# The core-hole clock: charge-transfer time from two Auger line areas

An X-ray photon lifts a sulfur 1s electron of MoS$_2$ into an empty level on the same atom. Two things can happen next. The core hole can decay while the electron is still on the atom, or the electron can leave first. The Auger spectrum distinguishes the two orders of events, so the core-hole lifetime serves as a clock for the electron's departure:

$$\boxed{\;\frac{I_N}{I_R}=\frac{\Gamma_{CT}}{\Gamma}=\frac{\tau}{\tau_{CT}},\qquad \tau_{CT}=\tau\,\frac{I_R}{I_N}\;}$$

Here $I_R$ is the area of the Raman line (electron still on the atom at the decay) and $I_N$ is the area of the normal Auger line (electron gone at the decay).

## Model and conventions

The model describes one MoS$_2$ layer on graphene by these states:

- $|g\rangle$: the ground state, with energy zero.
- $|d\rangle$: a S 1s hole, with the excited electron in a level on the same atom. Its energy is $E_d$.
- $|k\rangle$: a S 1s hole, with the electron in a band state away from the atom. Its energy is $E_k$. The band states stand for the rest of the layer and for the graphene.

Widths are full widths at half maximum, in energy. A state of width $\Gamma$ has a population that falls as $e^{-\Gamma t/\hbar}$, so

$$\tau=\frac{\hbar}{\Gamma},\qquad \tau_{CT}=\frac{\hbar}{\Gamma_{CT}} .$$

$\Gamma$ is the total width of the core hole, summed over all its decay channels. The observed Auger channel contributes the part $\Gamma_A$, and $b=\Gamma_A/\Gamma$ is its share.

Both derivations use four premises:

1. The photon excites $|d\rangle$ and no band state directly.
2. $\Gamma$ and $\Gamma_A$ are the same whether the electron is in $d$ or in a band state.
3. After the core hole has decayed, the electron stays where it was at that moment.
4. Both lines are detected with the same efficiency.

## Derivation 1: competing exponential decays

Let $n_d(t)$ be the probability that at time $t$ the core hole exists and the electron is in $d$. Let $n_b(t)$ be the probability that the hole exists and the electron is in the band. Write $\kappa=1/\tau$ for the decay rate of the hole and $q=1/\tau_{CT}$ for the transfer rate. Assume that both rates are constant and that the electron does not return. Then

$$\frac{dn_d}{dt}=-(\kappa+q)\,n_d,\qquad \frac{dn_b}{dt}=q\,n_d-\kappa\,n_b ,$$

with $n_d(0)=1$ and $n_b(0)=0$.

**Step 1: solve for the populations.** The first equation gives

$$n_d=e^{-(\kappa+q)t}.$$

The probability that the hole still exists, $n_d+n_b$, obeys $d(n_d+n_b)/dt=-\kappa(n_d+n_b)$ and therefore equals $e^{-\kappa t}$. Subtraction gives

$$n_b=e^{-\kappa t}\left(1-e^{-qt}\right).$$

**Step 2: count the Auger electrons.** The observed channel emits at the rate $b\kappa$ times the population. Per excitation,

$$I_R=b\kappa\int_0^\infty n_d\,dt=b\,\frac{\kappa}{\kappa+q},$$

$$I_N=b\kappa\int_0^\infty n_b\,dt=b\left(1-\frac{\kappa}{\kappa+q}\right)=b\,\frac{q}{\kappa+q}.$$

**Step 3: divide.** The share $b$ and the common denominator cancel:

$$\frac{I_N}{I_R}=\frac{q}{\kappa}=\frac{\tau}{\tau_{CT}} .$$

These are yields per excitation. Excitations at different times contribute the same yields, so the light need not be pulsed.

## Derivation 2: a level coupled to a wide band

This route uses steady monochromatic light of photon energy $E$ and calculates amplitudes. The transfer rate is now a consequence of the Hamiltonian.

**Step 1: the Hamiltonian with a core hole.** The level $d$ is coupled to band state $k$ by the matrix element $V_k$. The band states are not coupled to one another. The decay of the hole adds $-i\Gamma/2$ to the energy of each core-hole state. This term is diagonal because the decay leaves the excited electron in place, so that decays from different electron states end in orthogonal final states. The Green function $G(E)=(E-H+i\Gamma/2)^{-1}$ then satisfies

$$\left(E-E_k+\tfrac{i\Gamma}{2}\right)G_{kd}-V_kG_{dd}=0,$$

$$\left(E-E_d+\tfrac{i\Gamma}{2}\right)G_{dd}-\sum_kV_k^*G_{kd}=1 .$$

The first line gives

$$G_{kd}=\frac{V_k}{E-E_k+i\Gamma/2}\,G_{dd},$$

and insertion into the second gives

$$G_{dd}=\frac{1}{E-E_d+\dfrac{i\Gamma}{2}-\displaystyle\sum_k\frac{|V_k|^2}{E-E_k+i\Gamma/2}} .$$

**Step 2: the wide band.** Let the band have a constant density of states $\rho$ and a constant coupling $|V|^2$. Let all its states be empty before the excitation, and let it extend from $-B$ to $B$ with $B\to\infty$. Define

$$\Gamma_{CT}=2\pi\rho|V|^2 .$$

The sum in $G_{dd}$ becomes

$$\frac{\Gamma_{CT}}{2\pi}\int_{-B}^{B}\frac{(E-\varepsilon)-i\Gamma/2}{(E-\varepsilon)^2+\Gamma^2/4}\,d\varepsilon .$$

The real part of the integral is

$$\frac12\ln\frac{(E+B)^2+\Gamma^2/4}{(E-B)^2+\Gamma^2/4}\;\longrightarrow\;0 .$$

For the imaginary part, the Lorentzian integral

$$\int_{-\infty}^{\infty}\frac{dy}{y^2+w^2/4}=\frac{2\pi}{w}$$

with $w=\Gamma$ gives $-\pi$. The sum is therefore $-i\Gamma_{CT}/2$, and

$$G_{dd}=\frac{1}{E-E_d+i(\Gamma+\Gamma_{CT})/2}.$$

The amplitude in $d$ decays exponentially with the combined width. The constant transfer rate that Derivation 1 assumed follows here from the flat, infinite band.

**Step 3: the two Auger intensities.** Let $D$ be the optical matrix element from $|g\rangle$ to $|d\rangle$, and let $U$ be the Auger interaction. To lowest order in the light field, the emission rate is

$$W=\frac{2\pi}{\hbar}\sum_f\left|\langle f|U\,G(E)|d\rangle D\right|^2\delta(E-E_f).$$

For final states with the electron in $d$, the sum over Auger-electron energies replaces $2\pi|U|^2\delta$ by $\Gamma_A$. The same holds for each band state $k$. Hence

$$W_R=\frac{\Gamma_A}{\hbar}|D|^2|G_{dd}|^2,\qquad W_N=\frac{\Gamma_A}{\hbar}|D|^2\sum_k|G_{kd}|^2 .$$

**Step 4: divide.** With $G_{kd}$ from Step 1, the factor $|G_{dd}|^2$ cancels:

$$\frac{W_N}{W_R}=\sum_k\frac{|V_k|^2}{(E-E_k)^2+\Gamma^2/4}=\frac{\Gamma_{CT}}{2\pi}\cdot\frac{2\pi}{\Gamma}=\frac{\Gamma_{CT}}{\Gamma}.$$

For the flat, infinite band the clock relation thus holds at each photon energy.

**Step 5: integrate over photon energy.** Let $D$ be constant over the scan. The Lorentzian integral with $w=\Gamma+\Gamma_{CT}$ gives

$$\int W_R\,dE=\frac{2\pi|D|^2}{\hbar}\,\frac{\Gamma_A}{\Gamma+\Gamma_{CT}} .$$

The absorption rate is $-(2/\hbar)|D|^2\,\mathrm{Im}\,G_{dd}=|D|^2|G_{dd}|^2(\Gamma+\Gamma_{CT})/\hbar$. Its integral is $2\pi|D|^2/\hbar$. The Raman yield per absorbed photon is the quotient, and the normal yield follows from Step 4:

$$I_R=b\,\frac{\Gamma}{\Gamma+\Gamma_{CT}},\qquad I_N=b\,\frac{\Gamma_{CT}}{\Gamma+\Gamma_{CT}} .$$

These are the yields of Derivation 1.

## How the spectrum separates the two lines

Energy conservation gives each line its own dependence on photon energy. Let $F_d$ be the energy of the final state with the electron in $d$. The kinetic energy of the Raman line is

$$K_R=E-F_d ,$$

which rises one for one with the photon energy.

For the normal line, let the band electron not interact with the holes. The core-hole state then has energy $E_k=E_c+\varepsilon_k$, and the final state has energy $E_{hh}+\varepsilon_k$, where $E_c$ and $E_{hh}$ belong to the atom without the excited electron. From $E=E_{hh}+\varepsilon_k+K$ it follows that

$$E-E_k=K-K_N,\qquad K_N=E_c-E_{hh}.$$

The summand of Step 4 becomes a Lorentzian in $K$, centred at $K_N$ and of width $\Gamma$. Its position does not depend on the photon energy. A series of spectra at several photon energies can therefore be fitted with one moving line and one fixed line, whose areas are $I_R$ and $I_N$.

## Worked example: the share of the graphene

Suppose that the electron can leave by two independent routes, into the rest of the MoS$_2$ layer and into the graphene. Two independent groups of flat-band states contribute two terms to the sum in Step 2, so the widths add:

$$\Gamma_{CT}=\Gamma_{\text{layer}}+\Gamma_{\text{gr}} .$$

One spectrum yields the sum. A second spectrum, from a reference layer on a support that accepts no electrons, yields $\Gamma_{\text{layer}}$, if the route within the layer is the same in both samples. With $r=I_N/I_R$,

$$\tau_{\text{gr}}=\frac{\tau}{r_{\text{gr}}-r_{\text{ref}}} ,$$

where $r_{\text{gr}}$ belongs to the sample on graphene and $r_{\text{ref}}$ to the reference.

Take an assumed core-hole width of $\Gamma=$ 0.5 eV. The clock time is then $\tau=$ 1.32 fs. The line areas below are made-up readings in counts, after background subtraction.

| Sample | $I_R$ | $I_N$ | $r$ | $\tau_{CT}$ (fs) |
|---|---|---|---|---|
| reference layer | 6200 | 3800 | 0.613 | 2.15 |
| layer on graphene | 4900 | 5100 | 1.04 | 1.26 |

The difference of the two ratios gives $\tau_{\text{gr}}=$ 3.08 fs. This is longer than the $\tau_{CT}$ of the sample on graphene, because that time also contains the route within the layer.

The model offers a cross-check. By Step 5, the absorption line has the width $\Gamma+\Gamma_{CT}=\Gamma(1+r)$. For the sample on graphene this is 1.02 eV, before instrumental broadening.

## Which times can be measured

The normal fraction is

$$f=\frac{I_N}{I_N+I_R}=\frac{1}{1+x},\qquad x=\frac{\tau_{CT}}{\tau}.$$

Solving for the time gives $\tau_{CT}=\tau(1-f)/f$. For a small error $\delta f$ and a known $\tau$, linear error propagation gives

$$\frac{\delta\tau_{CT}}{\tau_{CT}}=\frac{\delta f}{f(1-f)}=\delta f\,\frac{(1+x)^2}{x}=\delta f\left[4+\frac{(1-x)^2}{x}\right].$$

The relative error is smallest at $\tau_{CT}=\tau$, where it equals $4\,\delta f$. It is the same for $x$ and $1/x$, so the clock loses precision equally for fast and for slow transfer.

Let the largest tolerable relative error be $\eta$, and write $s=\eta/\delta f$ with $s\geq4$. The limits solve $x+1/x+2=s$:

$$x_\pm=\frac{s-2\pm\sqrt{(s-2)^2-4}}{2},\qquad x_+x_-=1 .$$

With an assumed $\delta f=$ 0.04 and an assumed tolerance $\eta=$ 0.5, the range runs from 0.0961 $\tau$ to 10.4 $\tau$. This is about one tenth of $\tau$ to ten times $\tau$. A smaller $\delta f$ widens it. For the assumed core-hole width the limits are 0.127 fs and 13.7 fs.

Both curves are lowest at $\tau_{CT}=\tau$ and rise symmetrically towards fast and slow transfer on the logarithmic time axis. They show the relative error of $\tau_{CT}$ against $\tau_{CT}/\tau$ for $\delta f=$ 0.04 and for half that error, $\delta f=$ 0.02. The horizontal line is the tolerance $\eta=$ 0.5, and the vertical lines mark the limits $x_\pm$ for the larger $\delta f$; the curve for the smaller $\delta f$ stays below the tolerance over a wider range.

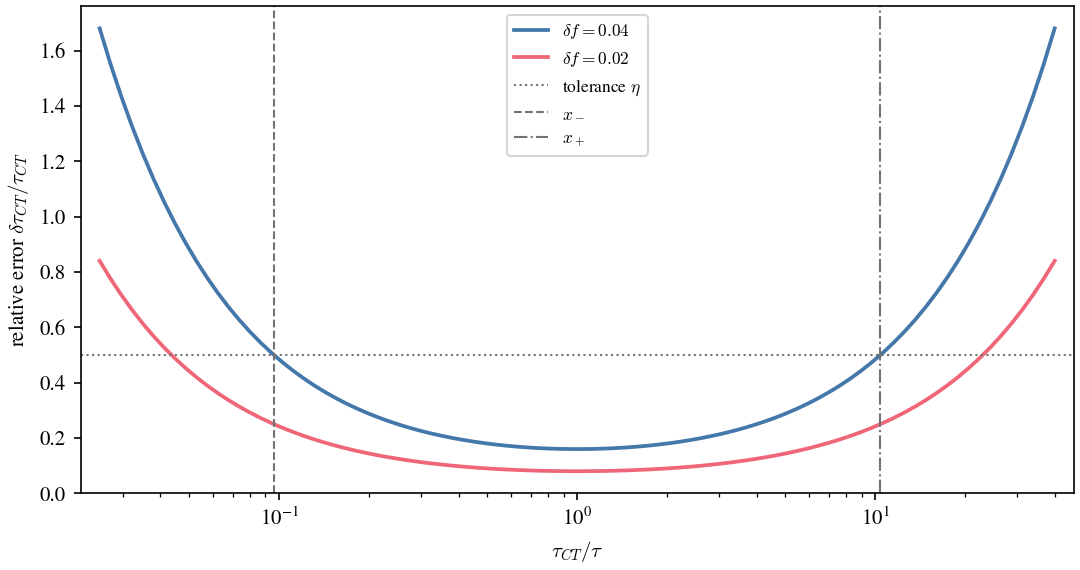

A difference of two measurements is less precise. From $r=f/(1-f)$ follows $\delta r=\delta f/(1-f)^2$. For independent errors in the two samples,

$$\frac{\delta\tau_{\text{gr}}}{\tau_{\text{gr}}}=\frac{\sqrt{\delta r_{\text{gr}}^2+\delta r_{\text{ref}}^2}}{r_{\text{gr}}-r_{\text{ref}}} .$$

With the same $\delta f$, the relative error of $\tau_{CT}$ on graphene is 0.160, while that of $\tau_{\text{gr}}$ is 0.459.

## Near a band edge

Now let the flat band extend from $E_{lo}$ to $E_{hi}$. These are the lowest and highest energies $E_k$ of the core-hole states with a band electron. The function $G_{dd}$ changes, but it still cancels in Step 4. The remaining integral is

$$\frac{W_N}{W_R}=\frac{\Gamma_{CT}}{\Gamma}\,S(E),$$

$$S(E)=\frac1\pi\left[\arctan\frac{2(E-E_{lo})}{\Gamma}+\arctan\frac{2(E_{hi}-E)}{\Gamma}\right].$$

In the limit of a distant upper edge, the second arctangent is $\pi/2$. The uncorrected formula $\tau I_R/I_N$ then gives $\tau_{CT}/S$ in place of $\tau_{CT}=\hbar/\Gamma_{CT}$.

| $(E-E_{lo})/\Gamma$ | $S$ | uncorrected time divided by $\tau_{CT}$ |
|---|---|---|
| $-1$ | 0.148 | 6.78 |
| 0 | 1/2 | 2 |
| 1 | 0.852 | 1.17 |
| 2 | 0.922 | 1.08 |
| 5 | 0.968 | 1.03 |

At the edge, half of the Lorentzian lies outside the band, and the uncorrected time is twice $\tau_{CT}$. In this model, spectra taken several $\Gamma$ above the edge need a smaller correction.

## What each route assumes

Both routes rest on the four premises stated with the model. Beyond these they differ.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Description | probabilities | amplitudes |
| Transfer | constant rate, postulated | coupling to a flat, infinite, empty band |
| Return of the electron | excluded by premise | no return, from the band's flatness and infinite extent |
| Light | any distribution of excitation times | steady, monochromatic, lowest order |
| Result | yields per excitation | ratio at each photon energy, and integrated yields |

Derivation 1 needs no band structure, but it cannot say when a constant rate applies. Derivation 2 supplies a sufficient condition and shows how a band edge changes the ratio. In return, it requires a specific Hamiltonian, without coupling among the band states.

## Problems

**1. Direct excitation into the band.** A fraction $p$ of the absorbed photons places the electron directly in the band, and its contribution adds incoherently. How does the ratio change? Evaluate $\tau_{CT}$ for the sample on graphene with an assumed $p=$ 0.1.

*Solution.* Let $r=\tau/\tau_{CT}$. The yields, divided by $b$, are $(1-p)/(1+r)$ for the Raman line and $p+(1-p)r/(1+r)$ for the normal line. Their ratio is

$$r_{\text{obs}}=\frac{r+p}{1-p},\qquad r=(1-p)\,r_{\text{obs}}-p .$$

The corrected time is 1.57 fs, compared with 1.26 fs without the correction. Neglect of direct excitation makes the transfer appear too fast.

**2. Correction at a band edge.** The spectrum on graphene was taken at $E=E_{lo}+\Gamma/2$, with a distant upper edge. Find $\tau_{CT}$.

*Solution.* Here $S=\tfrac12+\tfrac1\pi\arctan1=\tfrac34$. The corrected time is $\tfrac34\,\tau I_R/I_N=$ 0.949 fs.

**3. Mean stay on the atom.** How long, on average, does $|d\rangle$ last before either the hole decays or the electron leaves?

*Solution.* The state ends at the total rate $\kappa+q$, so its mean duration is

$$\frac{1}{\kappa+q}=\tau\,\frac{I_R}{I_R+I_N}.$$

For the sample on graphene this is 0.645 fs. It is shorter than both $\tau$ and $\tau_{CT}$, because either event ends the stay.